## The channel electron as a sheet: the width correction to soft-phonon absorption

Replacing a subband by a charge sheet at its mean distance from the gate oxide underestimates the band-edge rate of soft-phonon absorption. The first relative correction is $q_0^2\sigma^2$, where $\sigma^2$ is the variance of the electron's position normal to the interface and $q_0$ is the magnitude of the absorbed phonon's wavevector.

### Premises and conventions

An isotropic oxide fills $z<0$, and a nonpolar semiconductor of relative permittivity $\kappa_s$ fills $z>0$. One polar oxide mode lowers the oxide permittivity from its static value $\kappa_0$ to its high-frequency value $\kappa_\infty$. It produces a dispersionless interface phonon of angular frequency $\omega$. Retardation and screening by the channel electrons are neglected.

The electron occupies one parabolic subband of in-plane mass $m$, with normalised density $P(z)$ in $z>0$. The rate $1/\tau$ carries the angular weight $1-\cos\theta$, where $\theta$ is the angle between the initial and final wavevectors, and is taken in the limit $k\to0$. This weight follows the direction of the momentum, not its magnitude. In the limit the matrix element does not depend on $\theta$, so the cosine averages to zero and $1/\tau$ equals the total absorption rate. Emission is forbidden at $k=0$ by energy conservation.

### Where the assumption enters

In the semiconductor the potential of a mode with in-plane wavevector $\mathbf q$ obeys Laplace's equation, so it decays as $e^{-qz}$. The coupling is therefore

$$H'=\sum_{\mathbf q} g_q\,e^{i\mathbf q\cdot\mathbf r-qz}\left(a_{\mathbf q}+a^\dagger_{-\mathbf q}\right).$$

Its strength follows from electrostatics. The image part of the interaction between electrons at $z$ and $z'$ has the Fourier component

$$\frac{e^2}{2\varepsilon_{\rm vac}\kappa_s q}\,\frac{\kappa_s-\kappa}{\kappa_s+\kappa}\,e^{-q(z+z')} .$$

Its value at $\kappa=\kappa_0$ minus its value at $\kappa=\kappa_\infty$ is the phonon contribution,

$$-\frac{e^2D}{\varepsilon_{\rm vac}q}\,e^{-q(z+z')},\qquad D=\frac1{\kappa_s+\kappa_\infty}-\frac1{\kappa_s+\kappa_0}.$$

For static charges, completing the square in the oscillator coordinates gives the same interaction as $-(2Ag_q^2/\hbar\omega)\,e^{-q(z+z')}$, with $A$ the interface area. Hence

$$g_q^2=\frac{e^2\hbar\omega D}{2\varepsilon_{\rm vac}Aq}.$$

The subband matrix element contains the average

$$F(q)=\int_0^\infty P(z)\,e^{-qz}\,dz .$$

With the Bose occupation $N_B=1/(e^{\hbar\omega/k_BT}-1)$, the golden rule gives

$$\frac1\tau=\frac{2\pi}{\hbar}\,\frac{A}{2\pi}\int_0^\infty q\,dq\;g_q^2F(q)^2N_B\,\delta\!\left(\frac{\hbar^2q^2}{2m}-\hbar\omega\right).$$

Since $q\,dq=(m/\hbar^2)\,d(\hbar^2q^2/2m)$, the integral yields

$$\frac1\tau=\frac{e^2m\omega}{2\varepsilon_{\rm vac}\hbar^2q_0}\,D\,N_B\,F(q_0)^2,\qquad q_0=\sqrt{\frac{2m\omega}{\hbar}} .$$

The sheet assumption enters here: $P(z)=\delta(z-d)$ turns $F(q_0)^2$ into $e^{-2q_0d}$. Call the resulting rate $1/\tau_{\rm sheet}$.

### The first correction

Let $P$ have a finite width, with mean $d$ and variance $\sigma^2$. Expanding about the mean gives

$$F(q_0)=e^{-q_0d}\int_0^\infty P(z)\,e^{-q_0(z-d)}dz
=e^{-q_0d}\left[1+\tfrac12q_0^2\sigma^2+\dots\right],$$

because the linear term vanishes. Squaring,

$$\boxed{\frac{\tau_{\rm sheet}}{\tau}=1+q_0^2\sigma^2+\dots}$$

For a fixed profile shape with a finite third moment, the remainder is of third order in $q_0\sigma$. The sign does not rest on the expansion: $e^{-qz}$ is convex, so Jensen's inequality gives $F(q_0)\ge e^{-q_0d}$. The part of the density nearer the oxide gains more coupling than the farther part loses.

For a definite profile, take $P(z)=\tfrac12b^3z^2e^{-bz}$. Then $d=3/b$, $\sigma^2=3/b^2=d^2/3$ and $F(q)=(1+q/b)^{-3}$. With $x=q_0d$,

$$\frac{\tau_{\rm sheet}}{\tau}=\frac{e^{2x}}{(1+x/3)^6}=1+\frac{x^2}{3}-\frac{2x^3}{27}+\dots$$

The quadratic term agrees with $q_0^2\sigma^2$.

### Size in a model stack

The following parameters are assumed for a model stack of a polar gate oxide on a nonpolar semiconductor channel: $\hbar\omega=$ 50 meV, $m=$ 0.05 $m_e$, $d=$ 4 nm, $\kappa_s=$ 14, $\kappa_0=$ 10 and $\kappa_\infty=$ 3. The temperature is 300 K.

These give $q_0=$ 0.256 nm⁻¹ and $x=$ 1.02. The results are:

| Treatment of the density | Increase over the sheet | $1/\tau$ (s⁻¹) |
|---|---:|---:|
| Sheet at $d$ | 0 | 6.58 × 10¹¹ |
| First correction | 35.0 % | 8.88 × 10¹¹ |
| Full profile | 33.2 % | 8.76 × 10¹¹ |

The first correction slightly exceeds the full increase for these parameters. A sheet reproduces the full rate if it is placed at

$$d_*=-\frac{\ln F(q_0)}{q_0}=\frac{3}{q_0}\ln\!\left(1+\frac{x}{3}\right),$$

which is 3.44 nm, closer to the oxide than the mean distance. The relative increase does not depend on the three permittivities or on temperature when $\omega$, $m$ and $P(z)$ are held fixed, because $D$ and $N_B$ cancel from $\tau_{\rm sheet}/\tau$.

The scaled mean distance $x=q_0d$ is varied in the plot of the increase over the sheet, with the profile shape $P(z)=\tfrac12b^3z^2e^{-bz}$ held fixed. The first correction stays close to the full profile until the curves cross at $x=$ 1.41, and beyond that it falls increasingly short. The vertical line marks the model stack, which lies below the crossing.

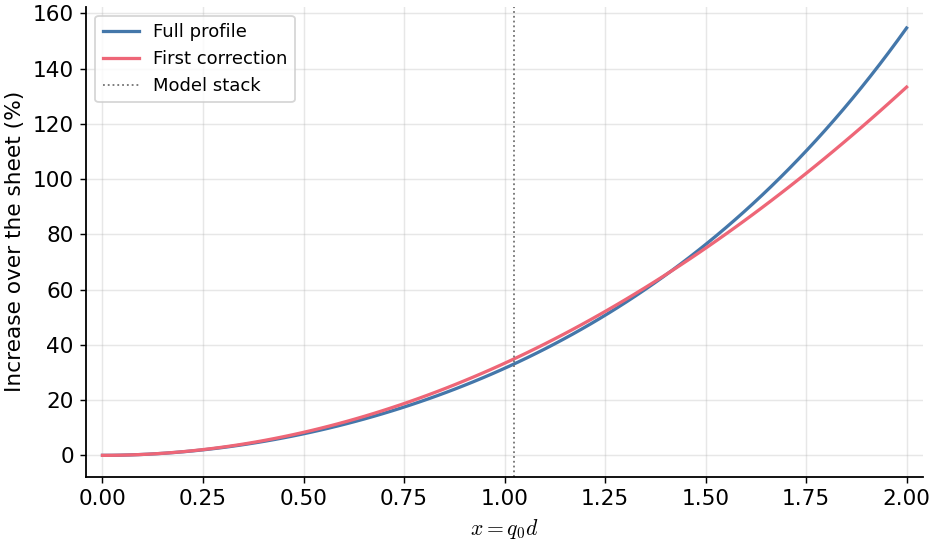

